Mass gain of a coated spherical powder: one core and two shells

A sphere that gains a constant thickness per cycle gains more mass in each cycle than in the one before, because its surface grows. One core with two equal increments of film is the smallest model that shows this. A single increment gives one mass, and a straight line through the origin can pass through any one point. Two increments give two masses, and these can depart from a line.

Premises and conventions

The powder consists of identical, separate spheres of radius R and density ρ_c. Every cycle, from the first on, adds a film of thickness g normal to the current surface, with uniform density ρ_f. The core keeps its mass and radius, and the whole surface is coated. Let μ(n) be the film mass after n cycles divided by the core mass. With M spheres, both masses carry the factor M, so μ is the same for the powder as for one sphere. Write q = ρ_f/ρ_c.

The two-shell model

Group the cycles into two equal blocks of N cycles. Each block adds the thickness b = Ng, and x = b/R is its thickness in units of the core radius. The core mass is (4π/3)ρ_c R³. The first shell lies between R and R + b, the second between R + b and R + 2b. Integrating 4πρ_f r² over each shell and dividing by the core mass gives

Δ₁ = q[(1 + x)³ − 1] = q(3x + 3x² + x³),
Δ₂ = q[(1 + 2x)³ − (1 + x)³] = q(3x + 9x² + 7x³).

The difference is

Δ₂ − Δ₁ = 6q x²(1 + x),

which is positive for every x > 0. The second block therefore adds more mass than the first, although both add the same thickness. The sum of the two gains is

μ(2N) = Δ₁ + Δ₂ = q[(1 + 2x)³ − 1].

Numbers for TiO₂ on BaTiO₃

Take cores of diameter 100 nm, so that R = 50 nm. The densities follow from the unit cells, taken as fully occupied. A rutile cell of volume a²c holds two TiO₂ units, and a tetragonal perovskite cell holds one BaTiO₃ unit. The lattice constants are

rutile TiO₂: a = 4.59308 Å, c = 2.95889 Å at 295 K (compiled values, Burdett 1987);
tetragonal BaTiO₃: a = 3.994 Å, c = 4.034 Å at 300 K (compiled values, Wikipedia).

With atomic masses of 47.867 amu for Ti, 15.999 amu for O and 137.327 amu for Ba, the cell densities are 4.25 g/cm³ for TiO₂ and 6.02 g/cm³ for BaTiO₃. The model film is assumed to have the density of the rutile cell, and the core that of the perovskite cell. Then q = 0.706.

The growth per cycle is assumed to be g = 0.05 nm. Blocks of N = 100 cycles give b = 5 nm and x = 0.100. The model yields

first block: Δ₁ = 23.4 % of the core mass;
second block: Δ₂ = 28.0 % of the core mass;
both blocks: μ(2N) = 51.4 % of the core mass.

The ratio of the second gain to the first is 1.20. Since g is the same throughout, this rise in mass per cycle comes from the larger surface alone.

Comparison with the general statement

Now resolve the blocks into single cycles. Let y = g/R. Before cycle k the outer radius is R[1 + (k − 1)y]. The shell added in that cycle has the mass, relative to the core,

δ_k = q{3y[1 + (k − 1)y]² + 3y²[1 + (k − 1)y] + y³} = q{(1 + ky)³ − [1 + (k − 1)y]³}.

In the sum over k from 1 to n, each intermediate cube appears once with a plus sign and once with a minus sign. The first and last cubes remain:

μ(n) = (ρ_f/ρ_c)[(1 + ng/R)³ − 1].

This is the general result. Setting n = N and n = 2N returns the two masses of the block model, because Ny = x. The grouping into blocks thus involves no approximation: the film mass depends on the inner and outer radii, not on the number of steps between them.

The linear law and its range

With u = ng/R, the general result expands to

μ = q(3u + 3u² + u³).

The first term, μ_lin = 3qng/R, is the mass of a film of thickness ng spread over the original area 4πR². It is the tangent to μ(n) at n = 0. The relative excess of the full result over this tangent is

ε = μ/μ_lin − 1 = u + u²/3.

For any n > 0 this excess is positive, and it tends to zero with u. The mass gain is therefore approximately linear in n when ng ≪ R, with a leading relative error of ng/R.

In the two-shell model, ε is 10.3 % after the first block and 21.3 % after the second. If the final mass were converted to thickness with the linear law, the result would be Rμ/(3q) = 12.1 nm, whereas the film is 10 nm thick. The full law is inverted by

ng = R[(1 + μ/q)^(1/3) − 1],

which returns the correct thickness.

A permitted excess ε sets a largest value of u. Solving u² + 3u − 3ε = 0 for its positive root gives

u_max = [√(9 + 12ε) − 3]/2.

For ε = 5 %, u_max = 0.0492. With the values of R and g above, the linear law stays within this tolerance up to cycle 49.

The relative film mass μ is plotted against the number of cycles n for the full law and its tangent at n = 0, with R = 50 nm, g = 0.05 nm and q = 0.706 held fixed. The full law bends upward away from the straight line. At the marked cycle, the last one within the tolerance, the two are still close, and the gap between them widens steadily beyond it.

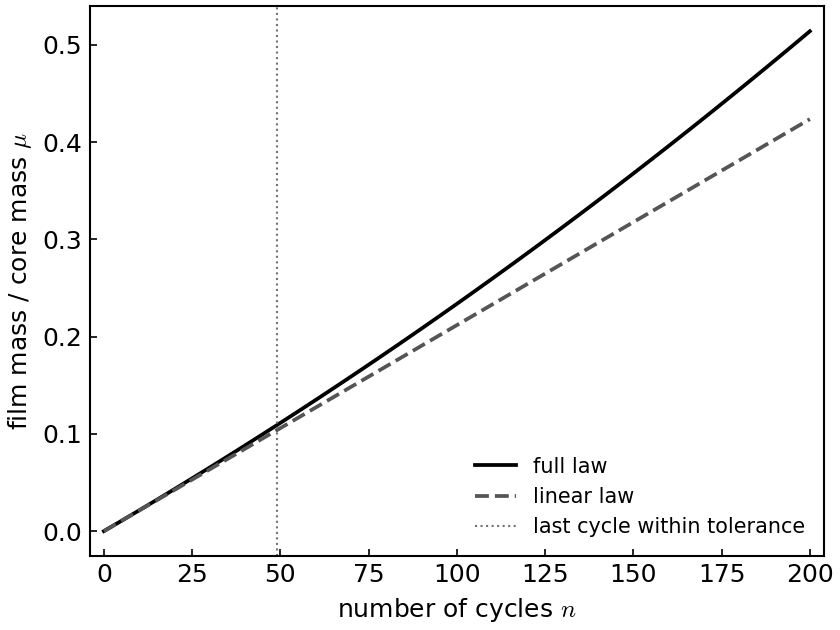

Thickness from two mass gains

The two-shell model also yields the thickness without the densities. In the ratio s = Δ₂/Δ₁ the factor q cancels:

s = (3 + 9x + 7x²)/(3 + 3x + x²).

Subtraction gives

s − 1 = 6x(1 + x)/(3 + 3x + x²),
7 − s = (18 + 12x)/(3 + 3x + x²).

Both are positive for x > 0, so 1 < s < 7. Multiplying out the expression for s gives the quadratic

(7 − s)x² + (9 − 3s)x − 3(s − 1) = 0.

The product of its roots is negative, so exactly one root is positive:

x = {3s − 9 + √[3(14s − s² − 1)]}/[2(7 − s)].

For the ratio s = 1.20 found above, this gives x = 0.100 and hence a block thickness xR = 5 nm, equal to the Ng put into the model. The density ratio then follows from the first gain as q = Δ₁/(3x + 3x² + x³). Under the stated premises, two successive mass gains from equal blocks and the core radius thus determine both the film thickness and the density ratio.